Dear colleague,

Once the subthreshold swing S of your FinFET bias array has saturated, further cooling no longer amplifies a fixed threshold scatter. The threshold part of the relative current error stays at (ln 10/S) σV, where σV is the standard deviation of the threshold voltage. An exponential band tail and four kinds of transistor show this in closed form.

1. The general statement

Write the drain current of an n-type device as Id = β F(VG − Vth), at fixed drain voltage and temperature. The gain β and the threshold Vth vary independently from device to device. Let σβ be the standard deviation of β divided by its mean, and let gm = ∂Id/∂VG. To first order in the errors,

δId/Id = δβ/β − (gm/Id) δVth.

Both errors have zero mean and are independent, so the cross term averages to zero after squaring. The relative current variance is therefore

r² = σβ² + (gm/Id)² σV².

The swing is the gate voltage per decade of current, S = dVG/d(log₁₀ Id). Since gm/Id = d(ln Id)/dVG, it follows that gm/Id = ln 10/S. The temperature dependence of the threshold term is thus that of 1/S², provided σV itself does not change with temperature. I take σV and σβ to be independent of temperature throughout.

2. A tail that saturates the swing

Let the channel have states below a band edge at E = 0, with the normalised density

g(E) = (1/Et) exp(E/Et), E < 0.

Here Et is the tail energy. The filled fraction at chemical potential μ is

ν(μ) = ∫ g(E) f(E) dE, from −∞ to 0, with f(E) = 1/(1 + exp[(E − μ)/kT]).

The model current is Id = β ν(μ), so every filled state contributes equally. The gate moves the chemical potential one to one, μ = q(VG − Vth), with q > 0 the elementary charge. Threshold is thereby defined as the point where μ meets the band edge.

Two bounds on the slope follow. First, ∂f/∂μ = f(1 − f)/kT, which is at most f/kT. Hence

d(ln ν)/dμ ≤ 1/kT.

Second, ∂f/∂μ = −∂f/∂E, and integration by parts gives

dν/dμ = [ν − f(0)]/Et.

Because f(0) is positive, d(ln ν)/dμ is also below 1/Et. Together,

gm/Id ≤ q/max(kT, Et)

at every gate voltage of the model. This is the ceiling.

Deep below the edge, as μ → −∞, the filled fraction approaches one of two exponentials:

kT < Et: ν → [πt/sin(πt)] exp(μ/Et), with t = kT/Et;
kT > Et: ν → [t/(t − 1)] exp(μ/kT).

For the cold case, substitute y = (E − μ)/Et. The upper limit −μ/Et goes to infinity, and the integral of exp(y)/(1 + exp(y/t)) over all y is πt/sin(πt). For the warm case, replace f by exp[(μ − E)/kT] and integrate over the tail. The prefactors do not depend on the gate voltage, so they drop out of gm/Id. The weak-inversion swing is

S = (ln 10/q) max(kT, Et).

Cooling lowers S in proportion to T until kT = Et. Below that temperature S stays at (ln 10) Et/q, and the ceiling on gm/Id stays at ln 10/S.

Your array is at 10 K with S = 10 mV per decade. A purely thermal swing in this model would be 1.98 mV per decade at that temperature. The given swing is larger, so it belongs to the saturated branch and fixes the tail energy:

Et = qS/ln 10 = 4.34 meV.

The crossover lies at Et/k = 50.4 K. The exponential law is already close at moderate depth: with μ at 2Et below the edge and T = 10 K, the slope falls short of 1/Et by the fraction f(0)/ν = 0.029 %.

3. Four kinds of transistor

Let the gain take the two values β₀(1 ± b), and let the threshold take the two values V₀ ± v. All four combinations are equally frequent. The gain and threshold are then independent, with σβ = b and σV = v exactly.

Bias all four kinds on the exponential law, and define

u = (ln 10) v/S.

With I₀ the current at gain β₀ and threshold V₀, the four currents are

I₀(1 + b)e^u, I₀(1 + b)e^(−u), I₀(1 − b)e^u, I₀(1 − b)e^(−u).

The lower threshold gives the factor e^u. Averaging over the four kinds gives

⟨Id⟩ = I₀ cosh u,
⟨Id²⟩ = I₀² (1 + b²) cosh 2u.

Define r² = ⟨Id²⟩/⟨Id⟩² − 1, the population variance divided by the squared mean. Since cosh 2u = cosh²u + sinh²u, the result is

r² = b² + (1 + b²) tanh²u.

No expansion in b or u has been made. Temperature enters through u alone, and u contains temperature through S alone. For kT < Et, r is therefore constant on the exponential law.

4. Numbers at 10 K

I assume v = 1 mV and b = 5 %. These two values belong to the model, and so do the mismatch figures that follow from them. They give u = 0.230. The four currents, in units of I₀, are:

high gain, low threshold: 1.32
high gain, high threshold: 0.834
low gain, low threshold: 1.20
low gain, high threshold: 0.755

Their mean is 1.027, and their relative standard deviation is

r = 23.2 %.

The small-error formula, r² = b² + u², gives 23.6 %. It exceeds the exact four-kind value by 1.6 % of that value.

These figures describe one transistor relative to the array mean. For two transistors drawn independently from the population, the variance of the current difference is the sum of two equal variances. Divided by the mean current, the standard deviation of the difference is √2 r = 32.8 %.

5. What cooling does

Keep v and b fixed and insert S(T) from section 2. The column "thermal u" shows qv/kT, the value that would follow if S stayed proportional to T at every temperature.

T (K) | S (mV per decade) | u | thermal u | exact r (%)
200 | 39.7 | 0.0580 | 0.0580 | 7.66
100 | 19.8 | 0.116 | 0.116 | 12.6
25 | 10 | 0.230 | 0.464 | 23.2
10 | 10 | 0.230 | 1.16 | 23.2

Between the first two rows, u doubles as T is halved: this is the 1/T growth. The last two rows lie below the crossover and have the same u and the same r. At 10 K the thermal law would overstate gm/Id by the factor Et/kT = 5.04.

The thermal u in the last row is above one, so the small-error premise does not hold for that extrapolation. For this reason the comparison there is between the slopes, not between two linearised variances.

On cooling, u grows as 1/T down to the crossover at 50.4 K and then stays at 0.230, while the thermal u keeps rising. The plot shows both against temperature on logarithmic axes, with v = 1 mV and the tail energy held at Et = 4.34 meV.

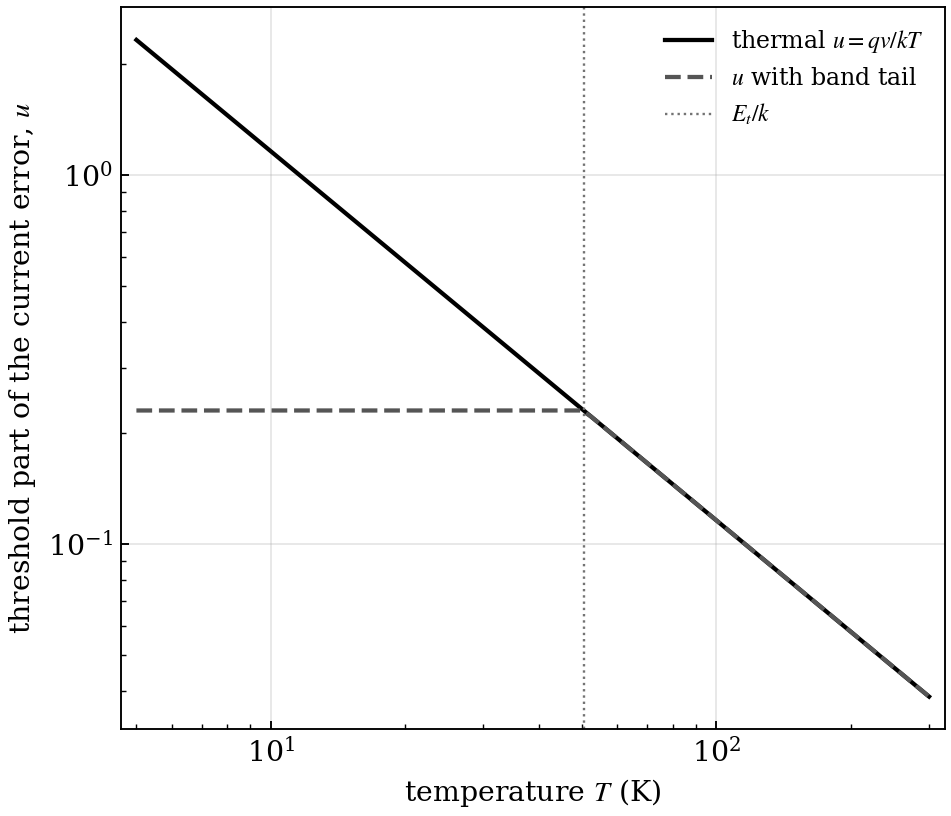

Two separate limits should be kept apart. The function tanh u approaches one for large u because the threshold has two values. The swing ceiling instead stops u itself from growing, and it acts through gm/Id whatever the distribution of thresholds.

6. Comparison with the general statement

For small b and u, the exact result expands as

r² = b² + u² + b²u² − (2/3)u⁴ + terms of sixth order.

The second-order part is σβ² + (ln 10/S)² σV², precisely the general formula in weak inversion. The term b²u² comes from the product of the gain and threshold factors. The term −(2/3)u⁴ comes from the curvature of the exponential, averaged over two threshold values.

The fourth-order part depends on the threshold distribution. Replace the two threshold values by a Gaussian of the same σV, keep the gain distribution, and retain the exponential law for all thresholds. The mean of e^(ux) for a standard Gaussian variable x is e^(u²/2), and the mean of e^(2ux) is e^(2u²). Therefore

r² = (1 + b²) e^(u²) − 1 = b² + u² + b²u² + u⁴/2 + terms of sixth order.

With the same inputs, this gives r = 23.9 %. The linear value lies between the two-valued and Gaussian results. All three expressions share the same second-order part, and all three are constant in temperature once S is constant.

7. A threshold budget for the array

The four-kind result can be inverted. For a target relative standard deviation r with b < r < √(1 + 2b²), the allowed threshold scatter is

σV = (S/ln 10) artanh √[(r² − b²)/(1 + b²)].

For a target of 10 % and the assumed gain error, this gives σV = 0.377 mV at the saturated swing. The small-error formula gives 0.376 mV. Since S is constant below the crossover, the same budget applies at every lower temperature in the model, for devices kept on the exponential law with unchanged σV and σβ.

To test this on your array, measure S, σV and σβ at each temperature and plot r² − σβ² against (σV/S)². In the small-error, weak-inversion regime, independent errors give a straight line through the origin with slope (ln 10)². If σV stays fixed while S saturates, successive cold points fall on top of one another. If they keep moving up that line at constant S, σV has grown.